Partner hierarchy of the infinite square well

Result

Take a particle of mass m between hard walls at x = 0 and x = L, with zero potential between them. Its lowest level is E₁ = π²ħ²/(2mL²). Remove that level by passing to the supersymmetric partner, remove the lowest level of the partner in the same way, and so on. After k steps, k = 0, 1, 2, …, the system has

  potential      Vₖ(x) = E₁ k(k+1) cosec²(πx/L)
  levels         E(k,n) = E₁ (n+k+1)²,  n = 0, 1, 2, …
  ground state   φₖ(x) ∝ sinᵏ⁺¹(πx/L)
  superpotential Wₖ(x) = −(k+1) √E₁ cot(πx/L)

The well is the member k = 0, with W₀ = −√E₁ cot(πx/L). All energies are counted from the floor of the well.

This page derives the result twice. Route 1 factorises the Hamiltonians and moves levels between them. Route 2 solves the differential equation with polynomials.

The model

Our example is a heavy hole in a Ge layer of width L = 8 nm. The model has one parabolic band, with an assumed mass m = 0.2 mₑ along the layer normal, and assumed hard walls at the two faces. The hole has no in-plane momentum. Its energy is counted from the heavy-hole band edge and grows into the valence band, so that kinetic energy is positive. With these premises E₁ = 29.4 meV. The members with k ≥ 1 are model potentials for the same mass and the same width.

Conventions

Use the angle θ = πx/L, which runs from 0 to π, and write D = d/dθ. A prime also means a derivative with respect to θ. Since (ħ²/2m) d²/dx² = E₁D², every Hamiltonian can be divided by E₁:

  Hₖ = E₁hₖ,  hₖ = −D² + vₖ(θ),  ε = E/E₁.

The abbreviation s = k+1 shortens many lines; then k(k+1) = s(s−1).

Wave functions vanish at both walls. We call a non-zero solution of hψ = εψ with this property admissible.

Definition of the hierarchy. Start from v₀ = 0. If φₖ is the ground state of hₖ, with no zero between the walls, the next potential is

  vₖ₊₁ = vₖ − 2(ln φₖ)″.   (1)

To see where (1) comes from, set w = −(ln φₖ)′ and form a = D + w and a† = −D + w. The two products are

  a†a = −D² + w² − w′,
  aa† = −D² + w² + w′.

Here w² − w′ = φₖ″/φₖ, which is vₖ minus the ground level of hₖ. Thus a†a is hₖ with its ground level shifted to zero. Reversing the order adds 2w′ = −2(ln φₖ)″ to the potential, and this is the change in (1). In energy units the superpotential is W = √E₁ w.

Behaviour at the walls. Both routes meet the equation

  −ψ″ + s(s−1) cosec²θ ψ = εψ,  s ≥ 1.   (2)

Near θ = 0 we have cosec²θ = 1/θ² + 1/3 + …, so a solution that starts as θʳ needs r(r−1) = s(s−1). The roots are r = s and r = 1−s. A solution containing the second root tends to a non-zero constant for s = 1 and diverges for s > 1, so it is not admissible. Hence

  ψ = cθˢ[1 + O(θ²)],  c ≠ 0.   (3)

The same form holds in π−θ at the other wall, because cosec²θ is symmetric about π/2. Two admissible solutions with the same ε are proportional, since (3) fixes each of them up to its factor c. Every level is therefore non-degenerate.

Route 1: factorisation and shape invariance

Step A. Multiply out the products.

Define

  aₖ = D − s cot θ,  aₖ† = −D − s cot θ,  s = k+1.

Here w = −s cot θ and w′ = s cosec²θ. With cot²θ = cosec²θ − 1,

  w² − w′ = s² cot²θ − s cosec²θ = s(s−1) cosec²θ − s²,
  w² + w′ = s² cot²θ + s cosec²θ = s(s+1) cosec²θ − s².

Let hₖ now denote −D² + k(k+1) cosec²θ. The two lines say

  aₖ†aₖ = hₖ − (k+1)²,   (4)
  aₖaₖ† = hₖ₊₁ − (k+1)².   (5)

Reversing the factors turns the potential with index k into the same function with index k+1. Writing (4) for k+1 and comparing it with (5) gives

  aₖaₖ† = aₖ₊₁†aₖ₊₁ + (k+2)² − (k+1)².

This is shape invariance: the reversed product has the form of the original one, with a shifted parameter and an added constant 2k+3.

Step B. Find the ground state.

Let ψ be an admissible solution for hₖ. By (3) it starts as θˢ, and in aₖψ the terms of order θˢ⁻¹ cancel:

  aₖψ = c(s − s)θˢ⁻¹ + O(θˢ⁺¹) = O(θˢ⁺¹).

The wall term ψ*aₖψ therefore vanishes at θ = 0. At θ = π the same estimate holds in π−θ, since D and cot θ both change sign there. Integrating by parts,

  [ε − (k+1)²] ∫|ψ|²dθ = ∫ψ*aₖ†aₖψ dθ = ∫|aₖψ|²dθ ≥ 0.   (6)

So no level of hₖ lies below (k+1)². Equality requires aₖψ = 0, that is ψ′ = (k+1) cot θ ψ, whose solution is

  φₖ = sinᵏ⁺¹θ.

This function vanishes at both walls and has no zero between them. By (4) it satisfies hₖφₖ = (k+1)²φₖ, so it is the ground state.

Now the hierarchy follows by induction. The member k = 0 has v₀ = 0. If member k has potential k(k+1) cosec²θ, its ground state is sinᵏ⁺¹θ, the factor built from it is aₖ, and by (5) its partner has potential (k+1)(k+2) cosec²θ.

Step C. Move levels between neighbours.

Multiply (4) by aₖ from the left and (5) by aₖ from the right. Both left-hand sides become aₖaₖ†aₖ, so

  aₖhₖ = hₖ₊₁aₖ.   (7)

In the same way, aₖ†hₖ₊₁ = hₖaₖ†.

Going up: let hₖψ = εψ with ε > (k+1)². By (7), aₖψ solves the equation of hₖ₊₁ with the same ε. By (6) it is not zero, and by the estimate in step B it vanishes at the walls. It is admissible.

Going down: let χ be admissible for hₖ₊₁, so that χ = cθˢ⁺¹[1 + O(θ²)] with s = k+1. Then

  aₖ†χ = −c(s+1)θˢ − csθˢ + … = −(2s+1)cθˢ + … .

This is not zero, it vanishes at the walls, and it solves the equation of hₖ with the same ε. It is admissible.

Step D. Read off all levels.

The ground state of hₖ₊ₙ has ε = (k+n+1)². Going down n times gives an admissible solution for hₖ at the same ε:

  ψ(k,n) ∝ aₖ†aₖ₊₁† … aₖ₊ₙ₋₁† sinᵏ⁺ⁿ⁺¹θ.   (8)

So every number (n+k+1)² is a level of hₖ.

There is no other level. Suppose ε were one. By (6) it lies above (k+1)², so it can be moved up to hₖ₊₁. There it lies at or above (k+2)², and equality is excluded by assumption, so it can be moved up again. Repeating this gives ε > (k+n+1)² for every n, which no finite ε satisfies.

Restoring E₁ gives E(k,n) = E₁(n+k+1)². The levels of the original well, k = 0, come out as E₁(n+1)² without having been put in.

Route 2: polynomial solution of the differential equation

This route takes equation (2) as it stands. It uses neither the factors aₖ nor the relations (4) to (8).

Step E. Split off the wall behaviour.

Write ψ = sinˢθ f(θ). The second derivative is

  ψ″ = sinˢθ [f″ + 2s cot θ f′ + (s(s−1) cot²θ − s) f].

Insert this into (2) and use cosec²θ − cot²θ = 1. The terms without derivatives of f combine to s(s−1) + s = s², so

  −f″ − 2s cot θ f′ + s²f = εf.

Now set u = cos θ and f(θ) = g(u). Then f′ = −sin θ dg/du and f″ = (1−u²) d²g/du² − u dg/du. The equation becomes

  Tg = (ε − s²)g,  T = −(1−u²) d²/du² + (2s+1)u d/du.   (9)

Step F. Let T act on powers.

Applied to uⁿ, the operator gives

  Tuⁿ = n(n+2s)uⁿ − n(n−1)uⁿ⁻².   (10)

T never raises the degree of a polynomial. We can therefore look for a polynomial gₙ = uⁿ + … of degree n with Tgₙ = λgₙ. The highest power fixes λ = n(n+2s). Write cⱼ for the coefficient of uʲ, with cₙ = 1 and cₙ₋₁ = 0. The lower powers then give

  cⱼ = (j+2)(j+1)cⱼ₊₂ / [j(j+2s) − n(n+2s)],  j = n−2, n−4, … .

The denominator is not zero for 0 ≤ j < n, because j(j+2s) grows with j. So gₙ exists for every n. The first three are

  g₀ = 1,  g₁ = u,  g₂ = u² − 1/(2(s+1)).

From (9) the corresponding levels are

  ε = s² + n(n+2s) = (n+s)².

The functions ψₙ = sinˢθ gₙ(cos θ) vanish at both walls and are admissible.

Step G. Show that no level is missing.

Let ψ be an admissible solution of (2) whose ε differs from every (n+s)². We can take ψ real, because (2) has real coefficients. Multiply its equation by ψₙ, multiply the equation of ψₙ by ψ, subtract and integrate:

  [ε − (n+s)²] ∫ψψₙdθ = [ψψₙ′ − ψ′ψₙ] taken from 0 to π.

By (3) each term on the right vanishes at least as fast as θ²ˢ⁻¹ at θ = 0, and likewise at θ = π. The right-hand side is zero, so ψ is orthogonal to every ψₙ.

Set f = ψ/sinˢθ. By (3) this function has finite limits at both walls, so it is a continuous function of u on −1 ≤ u ≤ 1. With dθ = −du/√(1−u²), orthogonality reads

  ∫ f gₙ (1−u²)^(s−1/2) du = 0 for every n, from u = −1 to 1.

Each degree occurs once among the gₙ, so every polynomial p is a finite sum of them, and the integral vanishes with p in place of gₙ. By the Weierstrass approximation theorem there are polynomials that approach the continuous function f uniformly on the interval. Taking them for p gives

  ∫ f² (1−u²)^(s−1/2) du = 0.

Hence f = 0, which contradicts the assumption that ψ is a non-zero solution. The levels of (2) are (n+s)², n = 0, 1, 2, …, and no others.

Step H. Climb the hierarchy.

For n = 0 the polynomial is constant, so the ground state is sinˢθ. It is positive between the walls, and definition (1) applies:

  (ln sinˢθ)″ = −s cosec²θ,
  vₖ₊₁ = [s(s−1) + 2s] cosec²θ = s(s+1) cosec²θ.

The start v₀ = 0 is the case s = 1. By induction, with s = k+1 at each stage, vₖ = k(k+1) cosec²θ for every k. Step F then gives ε = (n+k+1)² and the ground state sinᵏ⁺¹θ. Comparing the lists for k and k+1 shows that they differ by the one number (k+1)². Each partner has lost the lowest level of its predecessor and kept the rest.

The same states from both routes

Take k = 1 and n = 1. Route 1 applies a₁† = −D − 2 cot θ to the ground state of h₂:

  a₁† sin³θ = −3 sin²θ cos θ − 2 sin²θ cos θ = −5 sin²θ cos θ.

Route 2 has s = 2 and g₁ = u, which gives sin²θ cos θ. The two functions differ by a constant factor, and both belong to ε = 9.

Take k = 0 and n = 2. Route 2 has s = 1 and g₂ = u² − 1/4. Then 4 sin θ (cos²θ − 1/4) = sin 3θ, the third standing wave of the well.

Going up works as well. The second standing wave of the well is sin 2θ, and

  a₀ sin 2θ = 2 cos 2θ − cot θ sin 2θ = −2 sin²θ,

which is the ground state of h₁. Both functions belong to ε = 4.

What each route assumes

Both routes share these premises:

• one dimension, one band and a mass that does not depend on position;
• hard walls, so that wave functions vanish at x = 0 and x = L;
• definition (1) of the next member, with v₀ = 0 as the start.

Route 1 needs in addition:

• a factor aₖ for which aₖ†aₖ is hₖ minus a constant, and whose zero solution satisfies the wall condition;
• shape invariance, so that the reversed product belongs to the same family of potentials;
• the wall behaviour (3), which removes the boundary term in (6) and keeps functions admissible when levels are moved.

It needs no list of levels for any member, no polynomials and no approximation theorem.

Route 2 needs in addition:

• the change of variable that turns (2) into (9), where T does not raise the degree of a polynomial;
• the wall behaviour (3), which gives orthogonality and makes f continuous;
• the Weierstrass theorem on a closed finite interval, which rules out further levels.

It needs no relation between the levels of neighbouring members. That relation appears at the end, when the finished lists are compared. Steps E to G use s ≥ 1 but not that s is an integer, so they also give the levels (n+s)² of (2) for any real s ≥ 1. Integer values enter in step H through the start v₀ = 0.

Numbers for the Ge layer model

The table lists the levels up to 9E₁ for the first three members, in meV. The column "minimum" is the value of Vₖ at the centre of the layer, where cosec² equals 1. A dash marks a level that has been removed.

  k | minimum | E₁ | 4E₁ | 9E₁
  0 | 0 | 29.4 | 118 | 264
  1 | 58.8 | – | 118 | 264
  2 | 176 | – | – | 264

The lowest spacing of member k is E₁[(k+2)² − (k+1)²] = (2k+3)E₁. It is 88.1 meV for the well and 147 meV for its first partner. These values rest on the assumed mass and the assumed hard walls, so they belong to the model.

The curve of V₁ stays above the line E₁, and the curve of V₂ stays above both E₁ and 4E₁, so the levels removed from each partner lie below its potential minimum. Plotted are the potentials of the first two partners in the central part of the layer, for L = 8 nm and m = 0.2 mₑ, with the three lowest levels of the well as horizontal lines. The lowest level that each partner keeps, 4E₁ for V₁ and 9E₁ for V₂, crosses its curve on both sides of the centre.

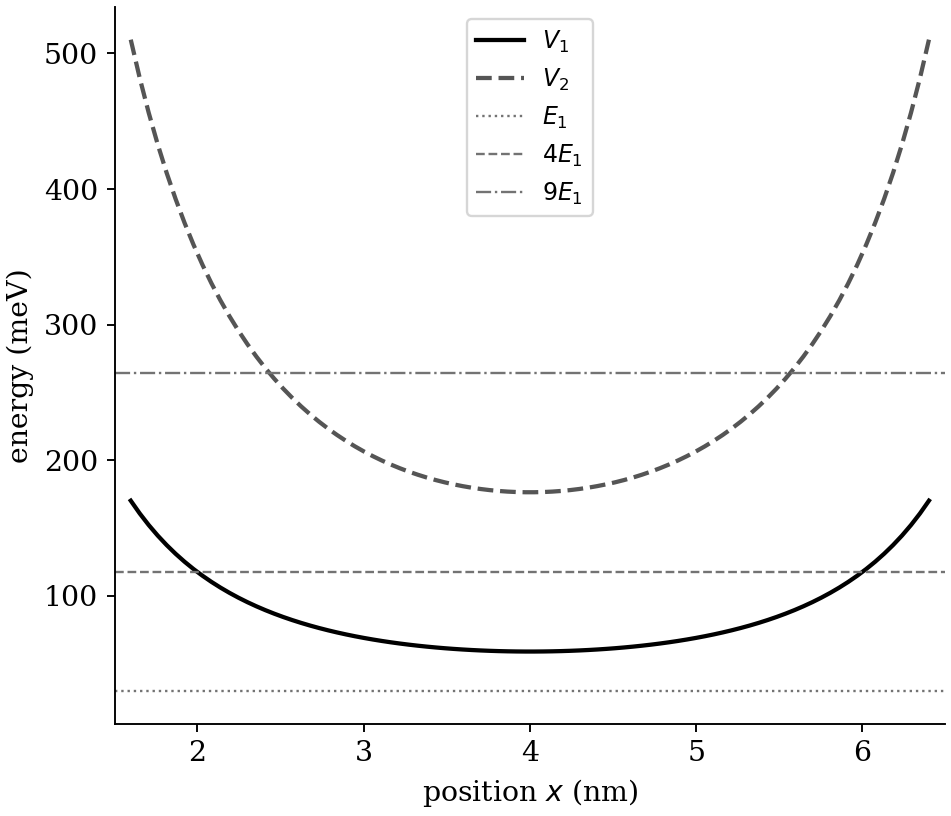

Width of the ground state. The density is proportional to sin²ᵏ⁺²θ, with its maximum at the centre. It falls to half the maximum at θₕ = arcsin(2^(−1/(2k+2))) and at π − θₕ. The full width at half maximum is therefore

  bₖ = L[1 − (2/π) arcsin(2^(−1/(2k+2)))].

For k = 0, 1 and 2 this gives 4 nm, 2.91 nm and 2.40 nm. The hole is pressed towards the centre as k grows.

Kinetic and potential energy. Differentiating cos θ sin²ᵏ⁺¹θ gives

  (cos θ sin²ᵏ⁺¹θ)′ = (2k+1) sin²ᵏθ − (2k+2) sin²ᵏ⁺²θ.

The left-hand side integrates to zero between the walls. The mean of cosec²θ in the ground state is the ratio of ∫sin²ᵏθ dθ to ∫sin²ᵏ⁺²θ dθ, which is (2k+2)/(2k+1). Hence

  mean potential energy = 2k(k+1)²E₁/(2k+1),
  mean kinetic energy  = (k+1)²E₁/(2k+1).

The two add up to the ground level (k+1)²E₁. For k = 1 they are 78.3 meV and 39.2 meV, with the sum 118 meV. The first partner has the ground level 4E₁ of the well's second state, but two thirds of that energy is now potential energy.